## Does the break-even survival for F against F₂ hold when the wafer consumes the atoms?

A remote plasma source delivers fluorine to a polycrystalline silicon film at 700 K. A fraction $y$ of the fluorine survives as atoms, and the rest arrives as F₂. At equal temperature and fixed total fluorine density, the two species are said to remove equal amounts of film when

$$y=y_0=\frac{1}{1+2\sqrt2\,e_{\mathrm F}/e_{\mathrm{F_2}}},$$

where $e_{\mathrm F}$ and $e_{\mathrm{F_2}}$ are film atoms removed per impact. But the wafer is a sink for the gas. Where does the derivation leave that sink out, and how far does the break-even point move when it is put back?

## Answer

The sink is left out in the impact flux, which is taken to be that of an **undisturbed Maxwellian gas at the delivered density**.

### Where the assumption enters

Let index 1 mean F and index 2 mean F₂. The delivered density of fluorine nuclei is $N=n_1+2n_2$, so $n_1=yN$ and $n_2=(1-y)N/2$. The mean speeds are $\bar v_i=\sqrt{8k_BT/\pi m_i}$, and $m_2=2m_1$ gives $\bar v_2=\bar v_1/\sqrt2$.

Take the yields $e_i$ to be constants, so that an impact flux $\Gamma_i$ removes $R_i=e_i\Gamma_i$ film atoms per unit area and time. The assumption is the step $\Gamma_i=n_i\bar v_i/4$. It gives

$$\frac{R_1}{R_2}=r\,\frac{y}{1-y},\qquad r=2\sqrt2\,\frac{e_1}{e_2},$$

and $R_1=R_2$ at $y_0=1/(1+r)$.

### Putting the sink back

Replace that step by these premises:

- Both species are dilute in argon. Gas and film share one temperature, and the state is steady.
- The delivered densities hold at the outer edge of a stagnant layer of thickness $\delta$ above a flat film. Each species crosses it with diffusion coefficient $D_i$, without gas-phase reactions.
- The layer is thick compared with the mean free paths, defined here as $\ell_i=3D_i/\bar v_i$.
- Silicon leaves as SiF₄, and there is no other fluorine loss or surface recombination. Each silicon atom then costs four F or two F₂, so the loss probabilities per impact are $s_1=4e_1$ and $s_2=2e_2$, both taken small compared with 1.

The net flux toward the film is $J_i=s_i\Gamma_i$. It is constant across the layer, so Fick's law gives the density at the surface:

$$n_i^s=n_i-\frac{s_i\Gamma_i\,\delta}{D_i}.\tag{1}$$

The gas there drifts toward the film at $u_i=J_i/n_i^s$. Take its velocity distribution to be a Maxwellian multiplied by $1+m_iu_iw/k_BT$, where $w$ is the velocity component toward the film. Integrating $w$ times this distribution over $w>0$ gives

$$\Gamma_i=\frac{n_i^s\bar v_i}{4}+\frac{s_i\Gamma_i}{2}.\tag{2}$$

Solving (1) and (2) together,

$$\Gamma_i=\frac{n_i\bar v_i/4}{1+b_i},\qquad \frac{n_i^s}{n_i}=\frac{1-s_i/2}{1+b_i},$$

$$b_i=\mathrm{Da}_i-\frac{s_i}{2},\qquad \mathrm{Da}_i=\frac{s_i\bar v_i\delta}{4D_i}.$$

The Damköhler number $\mathrm{Da}_i$ describes depletion, which lowers the flux. The term $s_i/2$ describes drift, which raises it. Their ratio is $3\delta/2\ell_i$, so depletion dominates in a thick layer and $b_i>0$.

### The corrected break-even point

The ratio $R_1/R_2$ acquires the factor $(1+b_2)/(1+b_1)$. The rates are therefore equal at the delivered survival

$$y_*=\frac{1}{1+r\,(1+b_2)/(1+b_1)}.\tag{3}$$

Rearranged as a relative shift, this is

$$\frac{y_*-y_0}{y_0}=\frac{(1-y_0)(b_1-b_2)}{1+y_0b_1+(1-y_0)b_2}.\tag{4}$$

To first order in the $b_i$, the correction is the numerator:

$$\boxed{\,y_*\approx y_0\left[1+(1-y_0)(b_1-b_2)\right]\,}$$

Equal flux reductions cancel. If the atoms suffer the larger reduction, more of them must survive the trip from the source to break even.

### Size at 700 K

Take a model polysilicon surface with the assumed yields and diffusion coefficients below, an assumed layer thickness of 5 mm, and $m_1$ = 18.998 amu. The results belong to this model.

| Quantity | F | F₂ |
|---|---|---|
| $e_i$ (assumed) | 0.01 | 0.0001 |
| $D_i$ in m²/s (assumed) | 0.1 | 0.06 |
| $\bar v_i$ in m/s | 883 | 625 |
| $\ell_i$ in mm | 0.34 | 0.29 |
| $\mathrm{Da}_i$ | 0.442 | 0.00260 |
| $b_i$ | 0.422 | 0.00250 |
| $n_i^s/n_i$ | 0.689 | 0.997 |

The layer is more than ten mean free paths thick for both species. The undisturbed formula gives $y_0$ = 0.352 %, while (3) gives $y_*$ = **0.499 %**. At a delivered survival of $y_0$, the atoms do 41.4 % of the etching instead of half.

The first correction raises the break-even survival by **41.8 %** of its value, against 41.6 % from (4). These agree closely even though $b_1$ is a sizeable fraction of 1, because $b_1$ enters the denominator of (4) multiplied by the small $y_0$. That denominator exceeds 1 by 0.0040.

The shift grows with the layer. For an assumed thickness of 20 mm, (3) gives $y_*$ = 0.952 %, which is 2.7 times $y_0$.

When both $\mathrm{Da}_i\gg1$, the yields cancel from (3) and $y_*\to D_2/(D_1+D_2)$, here 37.5 %. Reaching this limit requires $\delta\gg4D_2/(s_2\bar v_2)$ = 1.9 m. Both model layers are far thinner than that, so their shift comes from depletion of the atoms while F₂ stays close to its delivered density.

The layer thickness $\delta$ is varied in the plot, which shows the break-even survival from (3) and its first-order form at 700 K, with the assumed yields and diffusion coefficients held fixed. For layers of millimetres to a few centimetres, the two curves rise together above $y_0$ = 0.352 %. In much thicker layers the first-order form overshoots, while (3) bends toward the limit of 37.5 % and is still well below it at $\delta$ = 1.9 m.

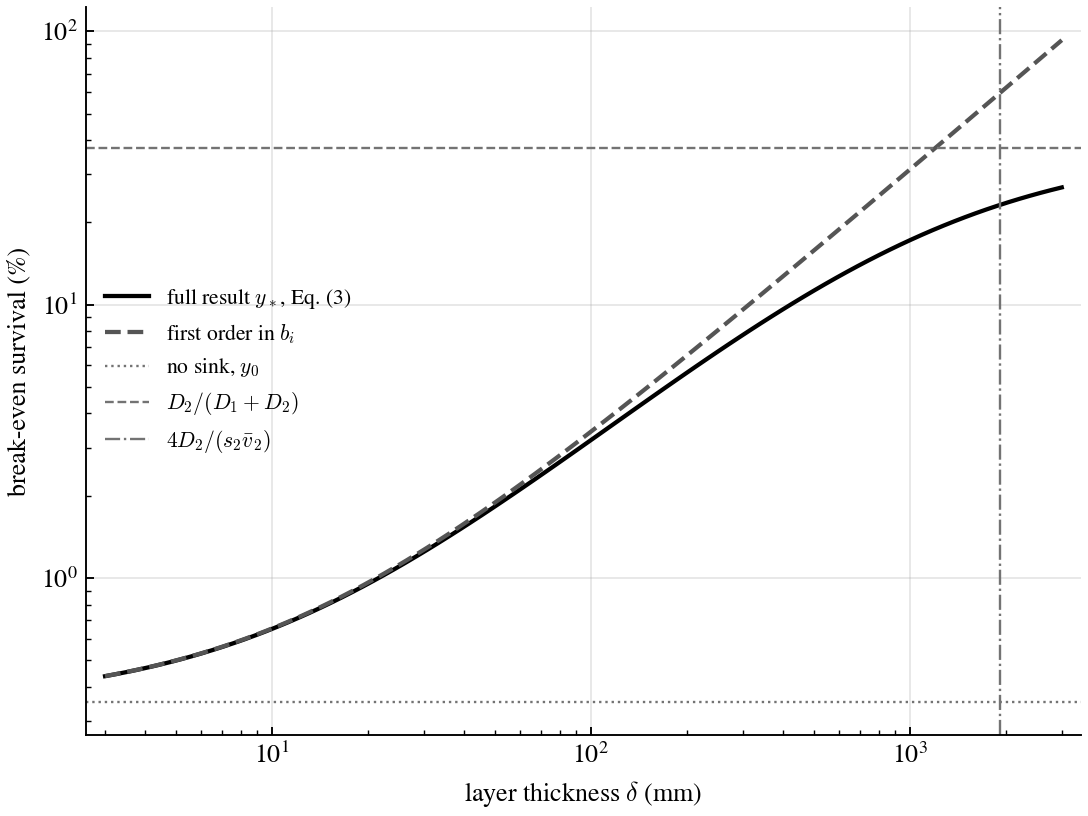

